# Cost-optimal guard band for an upper limit with a normal process

**Result.** A true value $X$ is normal with mean $m$ and standard deviation $\sigma_p$. A gauge returns $Y=X+E$, where $E$ is normal with mean zero and standard deviation $\sigma_g$ and is independent of $X$. The item is good if $X\le U$. Accepting a bad item costs $A>0$, rejecting a good one costs $R>0$, and correct decisions cost nothing. With the reliability

$$\rho=\frac{\sigma_p^2}{\sigma_p^2+\sigma_g^2}$$

and $z=\Phi^{-1}\!\big(A/(A+R)\big)$, the expected cost is least if readings are accepted below

$$y^*=m+\frac{U-m-z\,\sigma_g\sqrt{\rho}}{\rho}.$$

**Conventions.** $\Phi$ and $\varphi$ are the standard normal distribution function and density. $f_Y$ and $F_Y$ are the density and distribution function of $Y$. The guard band is $g=U-y^*$, positive when the cut lies below the limit. The parameters $m$, $\sigma_p$ and $\sigma_g$ are known, and both standard deviations are positive. A reading exactly at the cut has probability zero, so its treatment does not affect the cost.

Problems 1 to 4 prove the result and give the cost of a wrong cut. Problem 5 finds $A$ and $R$ when a rejected item can be reworked. Problem 6 applies the rule to a resist line before gate etch.

## Problem 1. The true value behind a reading

Show that, given $Y=y$, the true value is normal with

$$\text{mean } m+\rho(y-m),\qquad \text{variance } \rho\,\sigma_g^2 .$$

Deduce the probability $p(y)$ that an item with reading $y$ is bad.

**Solution.** The joint density of $X$ and $Y$ is proportional to $e^{-Q/2}$ with

$$Q=\frac{(x-m)^2}{\sigma_p^2}+\frac{(y-x)^2}{\sigma_g^2}.$$

Put $u=x-m$ and $v=y-m$. The coefficient of $u^2$ is

$$\frac1{\sigma_p^2}+\frac1{\sigma_g^2}=\frac{\sigma_p^2+\sigma_g^2}{\sigma_p^2\sigma_g^2}=\frac{1}{\rho\,\sigma_g^2},$$

and the term linear in $u$ is $-2uv/\sigma_g^2$. Completing the square gives

$$Q=\frac{(u-\rho v)^2}{\rho\,\sigma_g^2}+\frac{v^2}{\sigma_g^2}(1-\rho)
=\frac{(u-\rho v)^2}{\rho\,\sigma_g^2}+\frac{v^2}{\sigma_p^2+\sigma_g^2},$$

because $1-\rho=\sigma_g^2/(\sigma_p^2+\sigma_g^2)$. The first term is the stated conditional law of $X$. The second is the law of $Y$, which is normal with mean $m$ and variance $\sigma_p^2+\sigma_g^2$.

The probability of a bad item is the upper tail of the conditional law:

$$p(y)=1-\Phi\!\left(\frac{U-m-\rho(y-m)}{\sigma_g\sqrt\rho}\right).$$

Since $\rho>0$, $p$ rises strictly with $y$, from 0 at $y\to-\infty$ to 1 at $y\to\infty$.

## Problem 2. The optimal decision for each reading

Show that the least expected cost is reached by accepting when $p(y)<R/(A+R)$, and that this condition is $y<y^*$.

**Solution.** For a given reading, acceptance has expected cost $A\,p(y)$ and rejection has expected cost $R\,[1-p(y)]$. The total expected cost is the average of the chosen one over $f_Y$. It is therefore least when the smaller of the two is chosen at each $y$. Acceptance is cheaper if

$$A\,p(y)<R\,[1-p(y)]\quad\Longleftrightarrow\quad p(y)<\frac{R}{A+R}.$$

In terms of the probability of a good item this reads

$$\Phi\!\left(\frac{U-m-\rho(y-m)}{\sigma_g\sqrt\rho}\right)>\frac{A}{A+R}=\Phi(z).$$

As $\Phi$ is strictly increasing, its arguments obey the same inequality:

$$U-m-\rho(y-m)>z\,\sigma_g\sqrt\rho .$$

Solving for $y$, with division by $\rho>0$, gives $y<y^*$. No other acceptance region, whether an interval or not, has a lower expected cost, since the choice was made separately for every reading.

## Problem 3. The guard band and its sign

Show that

$$g=\frac{z\,\sigma_g}{\sqrt\rho}-(U-m)\frac{\sigma_g^2}{\sigma_p^2},$$

and that $g>0$ exactly when $z>k\sqrt{1-\rho}$, where $k=(U-m)/\sigma_p$. Find the leading term of $g$ for small $\sigma_g$ and the response of the cut to a change of process mean.

**Solution.** Subtracting $y^*$ from $U$ gives

$$g=(U-m)\left(1-\frac1\rho\right)+\frac{z\,\sigma_g}{\sqrt\rho}.$$

The definition of $\rho$ gives $1/\rho=1+\sigma_g^2/\sigma_p^2$, which yields the stated form.

The condition $g>0$ is $z>k\sqrt\rho\,\sigma_g/\sigma_p$. Since $\sigma_g/\sigma_p=\sqrt{(1-\rho)/\rho}$, the right side equals $k\sqrt{1-\rho}$.

The first term carries the cost ratio, the second the distance of the process mean from the limit. When $m<U$, the conditional mean of the true value behind a reading at $U$ lies closer to $m$, and the second term moves the cut up. With equal costs $z=0$, and for $m<U$ the guard band is then negative.

For fixed $\sigma_p$, $1/\sqrt\rho=\sqrt{1+\sigma_g^2/\sigma_p^2}$, so

$$g=z\,\sigma_g+O(\sigma_g^2),\qquad \sigma_g\to0 .$$

At fixed $U$, $z$, $\sigma_p$ and $\sigma_g$,

$$\frac{\partial y^*}{\partial m}=1-\frac1\rho=-\frac{\sigma_g^2}{\sigma_p^2}<0 .$$

At fixed costs, a rise of the process mean therefore lowers the optimal cut.

## Problem 4. The cost of a wrong cut

Let $C(c)$ be the expected cost when readings below $c$ are accepted. Show that

$$C(c)-C(y^*)=\int_{y^*}^{c} f_Y(y)\,\big[(A+R)\,p(y)-R\big]\,dy ,$$

that this is positive for $c\ne y^*$, and that its leading term near $y^*$ is

$$\frac{(A+R)\sqrt\rho\,\varphi(z)\,f_Y(y^*)}{2\sigma_g}\,(c-y^*)^2 .$$

**Solution.** The expected cost is the sum of its false-accept and false-reject parts:

$$C(c)=A\int_{-\infty}^{c}p\,f_Y\,dy+R\int_{c}^{\infty}(1-p)\,f_Y\,dy .$$

Differentiation with respect to the limit gives

$$C'(c)=f_Y(c)\,\big[A\,p(c)-R\,(1-p(c))\big]=f_Y(c)\,\big[(A+R)\,p(c)-R\big].$$

Integration from $y^*$ to $c$ gives the stated difference. The bracket vanishes at $y^*$, is negative below it and positive above it, because $p$ increases. For $c>y^*$ the integral is positive. For $c<y^*$ the integrand is negative and the direction of integration is reversed, so the integral is again positive.

At $y^*$ the argument of $\Phi$ in $p$ equals $z$, and hence

$$p'(y^*)=\frac{\rho}{\sigma_g\sqrt\rho}\,\varphi(z)=\frac{\sqrt\rho\,\varphi(z)}{\sigma_g}.$$

Since the bracket is zero at $y^*$, the second derivative is $C''(y^*)=f_Y(y^*)(A+R)\,p'(y^*)$. Half of it multiplies $(c-y^*)^2$ in the Taylor expansion.

## Problem 5. The two costs when rejection means rework

An accepted item is processed irreversibly and causes a loss $L$ if it is bad. A rejected item is reworked at cost $s>0$, which includes the new measurement. Its new true value and new reading are drawn independently from the same laws, and the number of passes is not limited. Let $q=P(X>U)$ and assume $s<L(1-q)$. Show that the best fixed acceptance region is $y<y^*$ with

$$R=s+V^*,\qquad A=L-s-V^*,$$

where $V^*$ is the least expected cost per item, counted from a fresh reading.

**Solution.** Let readings in a set $S$ be accepted, with $P_S=P(Y\in S)>0$. After a rejection the item pays $s$ and starts afresh, so its expected cost $V_S$ obeys

$$V_S=L\int_S p\,f_Y\,dy+(1-P_S)(s+V_S).$$

The number of passes is geometric with a finite mean, and therefore

$$V_S=\frac{L\int_S p\,f_Y\,dy+s\,(1-P_S)}{P_S}.$$

*Existence of a consistent cut.* Write $V(c)$ for the cost with $S=(-\infty,c)$, and define

$$J(c)=\int_{-\infty}^{c}F_Y\,p'\,dy=F_Y(c)\,p(c)-\int_{-\infty}^{c}p\,f_Y\,dy .$$

$J$ rises strictly from 0 to $1-q$, since the average of $p(Y)$ is $q$. Hence $J(c)=s/L$ has one root $c^*$. At this root

$$[s+V(c^*)]\,F_Y(c^*)=L\int_{-\infty}^{c^*}p\,f_Y\,dy+s=L\,F_Y(c^*)\,p(c^*),$$

and so $L\,p(c^*)=s+V(c^*)$.

*Optimality.* Put $V^*=V(c^*)$. For any accepted set $S$,

$$(V_S-V^*)\,P_S=s+\int_S\big[L\,p-s-V^*\big]f_Y\,dy .$$

The bracket is negative exactly for $y<c^*$. The right side is therefore least for $S=(-\infty,c^*)$, where it is zero. Thus $V_S\ge V^*$ for every $S$.

*The costs.* Rejecting a good item costs $s+V^*$ where acceptance would cost nothing, so $R=s+V^*$. Accepting a bad item costs $L$ where rejection would cost $s+V^*$, so $A=L-s-V^*$. Their sum is $L$, and $p(c^*)=R/(A+R)$ lies between 0 and 1. Both costs are positive, and by Problem 2 the cut $c^*$ is $y^*$.

## Problem 6. Upper CD limit before gate etch

The critical dimension (CD) of a resist line is measured before gate etch. The upper limit is $U$ = 32 nm. A wafer is represented by one CD, and resist can be stripped and patterned again under the premises of Problem 5. The model process has an assumed mean of 30 nm and an assumed $\sigma_p$ of 1.2 nm. The gauge has an assumed $\sigma_g$ of 0.5 nm. In a common cost unit, one rework pass costs an assumed $s$ = 1, and etching a line that is too wide costs an assumed $L$ = 20. Find the optimal cut and guard band. Compare the cost with that of a cut at $U$ and of a cut at $U-z\sigma_g$.

**Solution.** The reliability is $\rho$ = 0.852, and the conditional standard deviation of the true CD is $\sigma_g\sqrt\rho$ = 0.462 nm. The probability that a freshly patterned line is too wide is $q$ = 4.78 %, and the condition $s<L(1-q)$ holds.

*Finding $R$.* The false-reject cost contains $V^*$, which depends on the cut. Start from $c_0=U$, compute $V(c_k)$, set $R_k=s+V(c_k)$, and obtain the next cut from the result:

$$c_{k+1}=m+\frac{U-m-z_k\,\sigma_g\sqrt\rho}{\rho},\qquad z_k=\Phi^{-1}\!\left(1-\frac{R_k}{L}\right).$$

This requires $R_k<L$, which holds at the start. No step raises the cost, because $c_{k+1}$ is the point where $L\,p=R_k$ and hence

$$[V(c_{k+1})-V(c_k)]\,F_Y(c_{k+1})=s+\int_{-\infty}^{c_{k+1}}(L\,p-R_k)f_Y\,dy\le s+\int_{-\infty}^{c_k}(L\,p-R_k)f_Y\,dy=0 .$$

Thus $R_k<L$ also holds at every later step.

| $k$ | $c_k$ (nm) | $V(c_k)$ |
|---|---|---|
| 0 | 32.0000 | 0.29981 |
| 1 | 31.5270 | 0.20053 |
| 2 | 31.5052 | 0.20034 |
| 3 | 31.5051 | 0.20034 |
| 4 | 31.5051 | 0.20034 |

The last two rows agree to the printed digits, and the last cut satisfies $L\,p(c)=s+V(c)$ numerically. It is therefore $y^*$.

*The rule.* The costs are $R$ = 1.20 and $A$ = 18.8, which give $z$ = 1.55. The wafer goes to etch if its reading is below

$y^*$ = 31.51 nm,

and to rework otherwise. The guard band is $g$ = 0.49 nm. By Problem 3 it is the difference of $z\sigma_g/\sqrt\rho$ = 0.84 nm and $(U-m)\sigma_g^2/\sigma_p^2$ = 0.35 nm.

*Comparison.* The rework share is $1-F_Y(c)$ per reading. The share of etched wafers whose true CD exceeds $U$ is $\int_{-\infty}^{c}p\,f_Y\,dy\,/\,F_Y(c)$.

| Cut | Position (nm) | Rework share (%) | Too wide among etched (%) | Cost $V$ |
|---|---|---|---|---|
| $U$ | 32.00 | 6.20 | 1.17 | 0.300 |
| $U-z\sigma_g$ | 31.22 | 17.3 | 0.100 | 0.230 |
| $y^*$ | 31.51 | 12.3 | 0.297 | 0.200 |

The cut at $U$ etches more lines that are too wide. The cut at $U-z\sigma_g$ sends more wafers to rework. Both have a higher expected cost than $y^*$.

Expected cost per wafer, $V(c)$, is plotted against the cut $c$ together with its two parts, the loss from etching lines that are too wide and the cost of rework. The limit $U$ = 32 nm, $m$ = 30 nm, $\sigma_p$ = 1.2 nm, $\sigma_g$ = 0.5 nm, $s$ = 1 and $L$ = 20 are held fixed. As the cut rises, the rework part falls and the etching loss grows, and their sum is least at $y^*$, between the two other cuts.

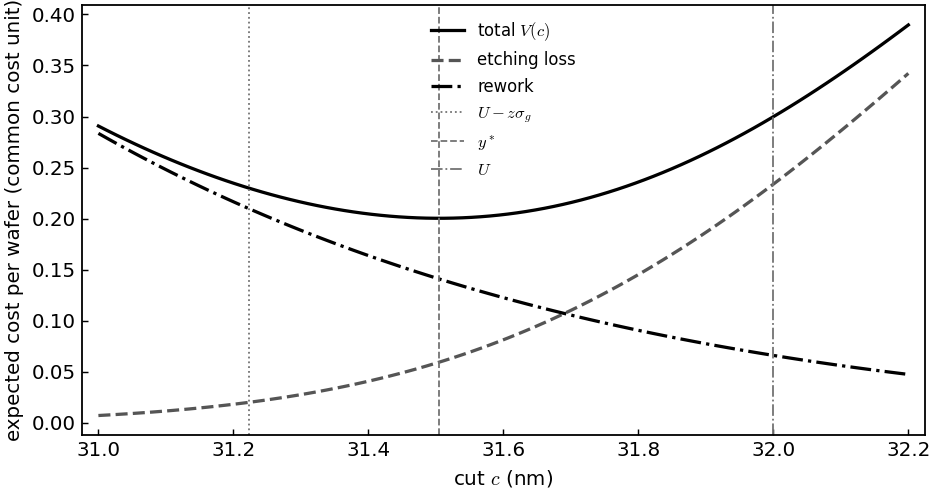

*The value of the later passes.* If $R$ were set equal to the bare rework cost $s$, with $A=L-s$, the cut would be 31.46 nm. It lies below $y^*$ because it leaves out the expected cost $V^*$ that a reworked wafer still has ahead of it. The complete rule for this model line is therefore to etch below 31.51 nm and to rework at or above it.